# A spin in a rotating magnetic field: two routes to the exact propagator

A spin with operators $\mathbf S=(S_x,S_y,S_z)$ sits in a static field along $z$ and a transverse field of constant length that turns about $z$:

$$H(t)=-\gamma\,\mathbf B(t)\cdot\mathbf S,\qquad \mathbf B(t)=B_0\hat z+B_1(\hat x\cos\omega t-\hat y\sin\omega t).$$

**Conventions.** The gyromagnetic ratio $\gamma$ is real and nonzero and may have either sign. $B_0\neq0$, $B_1>0$ and $\omega$ are real constants. The sign of $\omega$ carries the sense of rotation: for $\omega>0$ the transverse field turns from $+x$ towards $-y$, for $\omega<0$ from $+x$ towards $+y$. The propagator $U(t)$ takes the state at time 0 to the state at time $t$, so $U(0)=1$. We write

$$\omega_0=\gamma B_0,\qquad \omega_1=\gamma B_1,\qquad \Omega=\sqrt{(\omega_0-\omega)^2+\omega_1^2}.$$

Here $\omega_1$ carries the sign of $\gamma$ and $\omega_0$ that of $\gamma B_0$, while $\Omega>0$.

**The result.**

$$U(t)=e^{i\omega tS_z/\hbar}\;e^{i\gamma t\,\mathbf B_{\rm eff}\cdot\mathbf S/\hbar},\qquad \mathbf B_{\rm eff}=\Big(B_0-\frac{\omega}{\gamma}\Big)\hat z+B_1\hat x .$$

Call the drive *resonant* if a spin that starts along $z$ is completely inverted at some later time. Resonance occurs at $\omega=\gamma B_0$, hence for one sense of rotation only.

> **Predict.** Why not write $U=\exp\big(-\tfrac{i}{\hbar}\int_0^t H\,dt'\big)$ and be done?

That formula is justified when the Hamiltonians at different times commute. Here

$$[H(t),H(t')]=i\hbar\gamma^2\,\big(\mathbf B(t)\times\mathbf B(t')\big)\cdot\mathbf S,$$

and the $z$ component of the cross product is $B_1^2\sin\omega(t-t')$. The commutator is therefore nonzero whenever this sine is nonzero, and another method is needed.

## Route 1: turn with the field

This route uses the commutators $[S_x,S_y]=i\hbar S_z$ and their cyclic versions. The size of the spin is left open.

### Step 1: how a rotation acts on $S_x$

Define

$$F(\varphi)=e^{i\varphi S_z/\hbar}S_xe^{-i\varphi S_z/\hbar},\qquad G(\varphi)=e^{i\varphi S_z/\hbar}S_ye^{-i\varphi S_z/\hbar}.$$

> **Predict.** Differentiate $F$. Does $+G$ or $-G$ appear?

Since $[S_z,S_x]=i\hbar S_y$, the derivative is $F'=(i/\hbar)(i\hbar)G=-G$. Since $[S_z,S_y]=-i\hbar S_x$, we also have $G'=F$. Thus $F''=-F$, with $F(0)=S_x$ and $F'(0)=-S_y$, and

$$e^{i\varphi S_z/\hbar}S_xe^{-i\varphi S_z/\hbar}=S_x\cos\varphi-S_y\sin\varphi .$$

### Step 2: recognise the Hamiltonian

Let $R(t)=e^{i\omega tS_z/\hbar}$. With $\varphi=\omega t$, the right-hand side above is the combination in $H(t)$. Because $R$ commutes with $S_z$,

$$H(t)=R(t)\,H(0)\,R^\dagger(t),\qquad H(0)=-\gamma(B_0S_z+B_1S_x).$$

All the time dependence is a rotation about $z$.

### Step 3: remove the rotation

Write the state as $|\psi(t)\rangle=R(t)|\chi(t)\rangle$.

> **Predict.** Will $|\chi\rangle$ evolve under $H(0)$ alone?

The factor $R$ itself depends on time: $i\hbar\dot R=-\omega S_zR$. The Schrödinger equation becomes

$$-\omega S_zR|\chi\rangle+R\,i\hbar|\dot\chi\rangle=RH(0)|\chi\rangle .$$

Multiplying by $R^\dagger$ and using $R^\dagger S_zR=S_z$ gives

$$i\hbar|\dot\chi\rangle=\big(H(0)+\omega S_z\big)|\chi\rangle=-\gamma\Big[\Big(B_0-\frac{\omega}{\gamma}\Big)S_z+B_1S_x\Big]|\chi\rangle=-\gamma\,\mathbf B_{\rm eff}\cdot\mathbf S\,|\chi\rangle .$$

So $H(0)$ is joined by $\omega S_z$, which shifts the longitudinal field by $-\omega/\gamma$.

### Step 4: integrate

The generator is now static, so $|\chi(t)\rangle=e^{i\gamma t\mathbf B_{\rm eff}\cdot\mathbf S/\hbar}|\chi(0)\rangle$. Since $R(0)=1$, the initial states agree, and

$$U(t)=e^{i\omega tS_z/\hbar}e^{i\gamma t\mathbf B_{\rm eff}\cdot\mathbf S/\hbar}.$$

No term was dropped on the way.

> **Predict.** May the two exponents be added?

Their commutator contains $[S_z,\mathbf B_{\rm eff}\cdot\mathbf S]=i\hbar B_1S_y\neq0$. The addition rule for commuting exponents does not apply, and the factors stay in the order shown.

### Step 5: find the resonance from geometry

Let the initial state have $\langle S_x\rangle=\langle S_y\rangle=0$ and $\langle S_z\rangle=s_0\neq0$. The left factor of $U$ commutes with $S_z$, so it drops out of $U^\dagger S_zU$. With $\hat n=\mathbf B_{\rm eff}/|\mathbf B_{\rm eff}|$ and $\alpha=\gamma|\mathbf B_{\rm eff}|t$,

$$U^\dagger S_zU=e^{-i\alpha\hat n\cdot\mathbf S/\hbar}\,S_z\,e^{i\alpha\hat n\cdot\mathbf S/\hbar}.$$

This is the component of $\mathbf S$ along the vector obtained by turning $\hat z$ about $\hat n$ through $\alpha$. By Rodrigues' rotation formula, the $z$ component of that turned vector is $\cos\alpha+(1-\cos\alpha)n_z^2$. Since $1-n_z^2=B_1^2/|\mathbf B_{\rm eff}|^2$ and $|\alpha|=\Omega t$,

$$\frac{\langle S_z\rangle_t}{s_0}=1-2\,\frac{B_1^2}{(B_0-\omega/\gamma)^2+B_1^2}\,\sin^2\frac{\Omega t}{2}.$$

> **Predict.** When can this ratio reach $-1$?

The fraction must equal 1, which requires $B_0-\omega/\gamma=0$. The effective field is then perpendicular to $z$, and the spin is inverted when $\Omega t=\pi$. The condition $\omega=\gamma B_0$ fixes the sign of $\omega$ as well as its size. For the other sense, $\omega/\gamma$ and $B_0$ have opposite signs, so the longitudinal part of $\mathbf B_{\rm eff}$ has magnitude $|B_0|+|\omega/\gamma|$. It cannot vanish, and there is no resonance.

## Route 2: solve for the amplitudes

Now start again with a spin 1/2 and work with two ordinary differential equations. No moving frame is introduced.

### Step 1: write the equations

In the basis of $S_z=+\hbar/2$ and $S_z=-\hbar/2$, let the amplitudes be $a(t)$ and $b(t)$. With $\mathbf S=\hbar\boldsymbol\sigma/2$ and the standard Pauli matrices,

$$S_x\cos\omega t-S_y\sin\omega t=\frac{\hbar}{2}\begin{pmatrix}0&e^{i\omega t}\\e^{-i\omega t}&0\end{pmatrix}.$$

The Schrödinger equation reads

$$\dot a=\frac i2\big(\omega_0a+\omega_1e^{i\omega t}b\big),\qquad \dot b=\frac i2\big(\omega_1e^{-i\omega t}a-\omega_0b\big).$$

### Step 2: eliminate $b$

> **Predict.** The coefficients oscillate. Will the second-order equation for $a$ also have oscillating coefficients?

Differentiate the first equation:

$$\ddot a=\frac i2\Big[\omega_0\dot a+\omega_1e^{i\omega t}\big(i\omega b+\dot b\big)\Big].$$

The first-order equations supply both pieces:

$$\omega_1e^{i\omega t}b=-2i\dot a-\omega_0a,$$

$$\omega_1e^{i\omega t}\dot b=\frac i2\big[(\omega_0^2+\omega_1^2)a+2i\omega_0\dot a\big]=\frac i2(\omega_0^2+\omega_1^2)a-\omega_0\dot a .$$

On insertion the terms $\pm\omega_0\dot a$ cancel and the oscillating factors are gone:

$$\ddot a-i\omega\dot a+\frac{\omega_0^2+\omega_1^2-2\omega\omega_0}{4}\,a=0 .$$

The coefficients are constant.

### Step 3: solve

Try $a=e^{i\lambda t}$. Then

$$\lambda^2-\omega\lambda-\frac{\omega_0^2+\omega_1^2-2\omega\omega_0}{4}=0,\qquad \lambda_\pm=\frac{\omega\pm\Omega}{2},$$

because the discriminant is $\omega^2+\omega_0^2+\omega_1^2-2\omega\omega_0=\Omega^2$. The general solution is

$$a(t)=e^{i\omega t/2}\Big[a(0)\cos\frac{\Omega t}{2}+C\sin\frac{\Omega t}{2}\Big].$$

> **Predict.** Which extra condition fixes $C$?

The first-order equation at $t=0$ gives $\dot a(0)=\tfrac i2[\omega_0a(0)+\omega_1b(0)]$, while the general solution gives $\dot a(0)=\tfrac i2\omega a(0)+\tfrac12\Omega C$. Therefore

$$C=\frac{i}{\Omega}\big[(\omega_0-\omega)a(0)+\omega_1b(0)\big].$$

The pair of equations keeps its form under $a\leftrightarrow b$, $\omega_0\to-\omega_0$, $\omega\to-\omega$. The same replacement in the solution yields

$$b(t)=e^{-i\omega t/2}\Big[b(0)\cos\frac{\Omega t}{2}+\frac{i}{\Omega}\big(\omega_1a(0)-(\omega_0-\omega)b(0)\big)\sin\frac{\Omega t}{2}\Big].$$

The linear first-order system has a unique solution for given $a(0),b(0)$. Its components obey the two second-order equations with the initial slopes used here, so this pair is that solution.

### Step 4: assemble the propagator

Collect the coefficients of $a(0)$ and $b(0)$ in a matrix:

$$U=\begin{pmatrix}e^{i\omega t/2}&0\\0&e^{-i\omega t/2}\end{pmatrix}\Big[\cos\frac{\Omega t}{2}+\frac{iM}{\Omega}\sin\frac{\Omega t}{2}\Big],\qquad M=\begin{pmatrix}\omega_0-\omega&\omega_1\\\omega_1&-(\omega_0-\omega)\end{pmatrix}.$$

> **Predict.** Can the bracket be written as one exponential?

Multiplication gives $M^2=\Omega^2$ times the unit matrix. Summing the even and odd powers of the exponential series separately gives

$$e^{itM/2}=\cos\frac{\Omega t}{2}+\frac{iM}{\Omega}\sin\frac{\Omega t}{2}.$$

Moreover $\tfrac{\hbar}{2}M=(\omega_0-\omega)S_z+\omega_1S_x=\gamma\,\mathbf B_{\rm eff}\cdot\mathbf S$, and the diagonal matrix is $e^{i\omega tS_z/\hbar}$. Hence

$$U(t)=e^{i\omega tS_z/\hbar}e^{i\gamma t\mathbf B_{\rm eff}\cdot\mathbf S/\hbar}.$$

### Step 5: find the resonance from the flip probability

Start with $a(0)=1$, $b(0)=0$. The probability of finding the opposite spin is

$$P(t)=|b(t)|^2=\frac{\omega_1^2}{(\omega_0-\omega)^2+\omega_1^2}\,\sin^2\frac{\Omega t}{2}.$$

Its greatest value over time is the prefactor

$$A(\omega)=\frac{\omega_1^2}{(\omega_0-\omega)^2+\omega_1^2},\qquad \frac{dA}{d\omega}=\frac{2\omega_1^2(\omega_0-\omega)}{\big[(\omega_0-\omega)^2+\omega_1^2\big]^2}.$$

The derivative vanishes at the single point $\omega=\omega_0=\gamma B_0$, where $A=1$.

> **Predict.** Keep $|\omega|=|\omega_0|$ but reverse the rotation. What happens to $A$?

Now $\omega=-\omega_0$ and the detuning is $\omega_0-\omega=2\omega_0$, so

$$A(-\omega_0)=\frac{B_1^2}{4B_0^2+B_1^2}<1 .$$

For any frequency in the reversed sense, $(\omega_0-\omega)^2=(|\omega_0|+|\omega|)^2$. There $A$ falls steadily as $|\omega|$ grows and has no peak.

## What each route assumes

Both routes take the field as a prescribed classical function with constant $B_0$, $B_1$ and $\omega$. Both treat the spin as isolated, with the stated $H(t)$ as its whole Hamiltonian.

**Route 1** assumes the angular-momentum commutators. It holds for any finite spin, and its resonance argument uses an initial mean spin along $z$. It also needs a time dependence that one rotation about $z$ can remove.

> **Predict.** Add a second transverse field that turns the opposite way at the same rate. Does Route 1 still give a static generator?

The added field brings in $S_x\cos\omega t+S_y\sin\omega t=R^\dagger S_xR$. Passing to $|\chi\rangle$ puts another $R^\dagger$ on its left and $R$ on its right, which produces $S_x\cos2\omega t+S_y\sin2\omega t$. For $\omega\neq0$ this depends on time, so Step 4 of Route 1 is not available.

**Route 2** assumes two levels and the uniqueness theorem for linear differential equations. Its solution of the amplitude equations uses no angular-momentum algebra. It therefore covers any two-level system with the same pair of equations, whatever the physical origin of $\omega_0$ and $\omega_1$. As written, it does not cover spins above 1/2.

## Put numbers in: a model donor electron

Take a model donor electron in a doped semiconductor: one isolated spin 1/2 with an isotropic $g$ factor, assumed to be 2, and no coupling to the donor nucleus. The static field is 0.35 T along $+z$, and the rotating field has amplitude 0.1 mT. With the convention $\gamma=-g\mu_B/\hbar$ for the electron, $\gamma$ is −1.76 × 10¹¹ rad s⁻¹ T⁻¹.

> **Predict.** Which way must the field turn?

Here $\gamma B_0<0$, so resonance needs $\omega<0$: the field turns from $+x$ towards $+y$. The resonant value of $\omega$ is −6.16 × 10¹⁰ rad/s, a frequency $|\omega_0|/2\pi$ of 9.80 GHz. This lies in the X band, taken here as 8 to 12 GHz.

At resonance $\Omega=|\omega_1|$, and the first complete flip comes at $t_\pi=\pi/|\omega_1|$, which is 179 ns. The table gives the greatest flip probability $A$ for several offsets from resonance.

| Drive | Offset $\lvert\omega_0-\omega\rvert/2\pi$ in MHz | Greatest flip probability |
|---|---|---|
| Resonant | 0 | 1 |
| Offset equal to $\lvert\omega_1\rvert$ | 2.80 | 1/2 |
| Offset equal to $3\lvert\omega_1\rvert$ | 8.40 | 1/10 |
| Resonant frequency, reversed sense | 1.96 × 10⁴ | 2.04 × 10⁻⁸ |

> **Predict.** Set the offset to $|\omega_1|$ but keep the pulse length $t_\pi$. Is the flip probability 1/2?

The spin now cycles at $\Omega=\sqrt2\,|\omega_1|$, so the pulse does not end at the maximum. The probability is $\tfrac12\sin^2(\pi/\sqrt2)$, or 0.317. An offset changes both the height of the oscillation and its timing. These numbers belong to the model with the assumed $g$ factor.

The offset $(\omega_0-\omega)/2\pi$ is varied in the plot, at fixed $B_0=$ 0.35 T, $B_1=$ 0.1 mT and $g=$ 2, for the greatest flip probability $A$ and for the probability after a pulse of fixed length $t_\pi$, which is 179 ns. The two curves meet at 1 on resonance, but at the marked offset $|\omega_1|/2\pi$ the pulse already falls short of $A$. Farther out its flip probability drops to zero and returns in side lobes that stay within the curve of $A$.

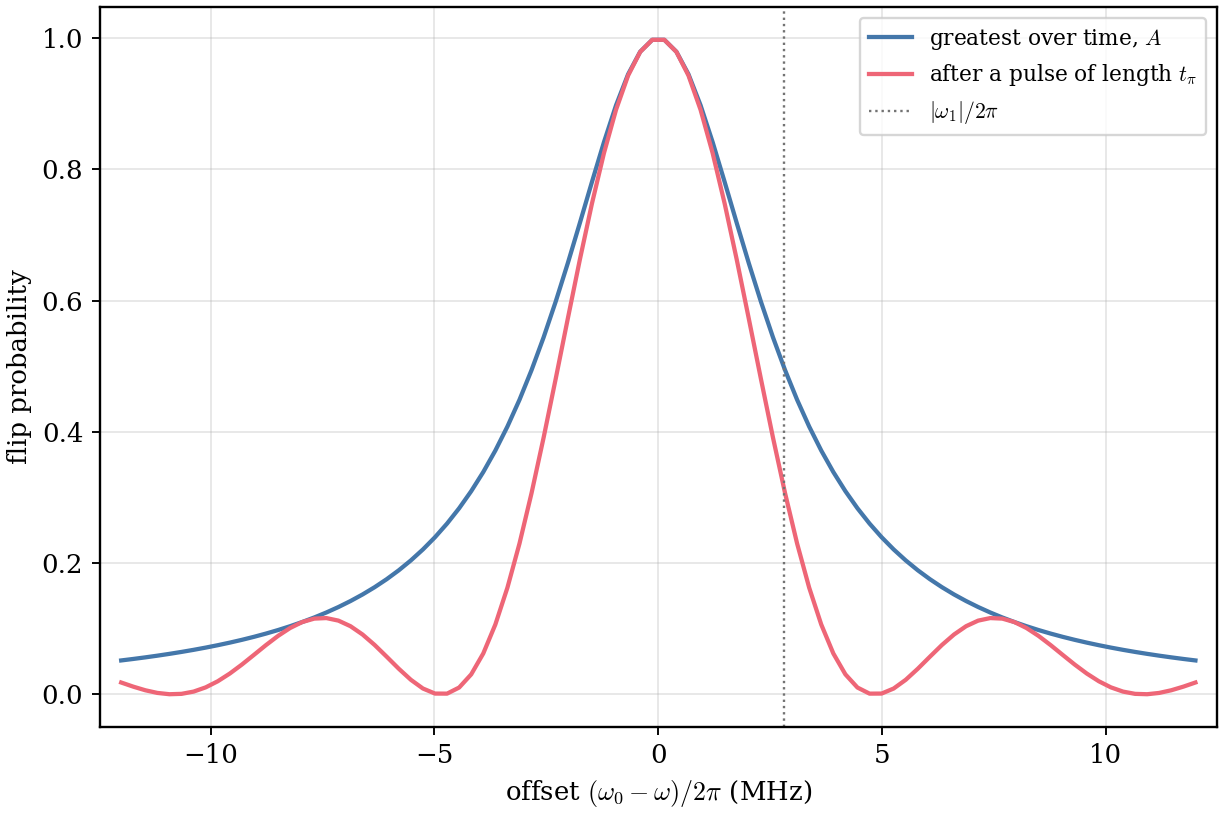

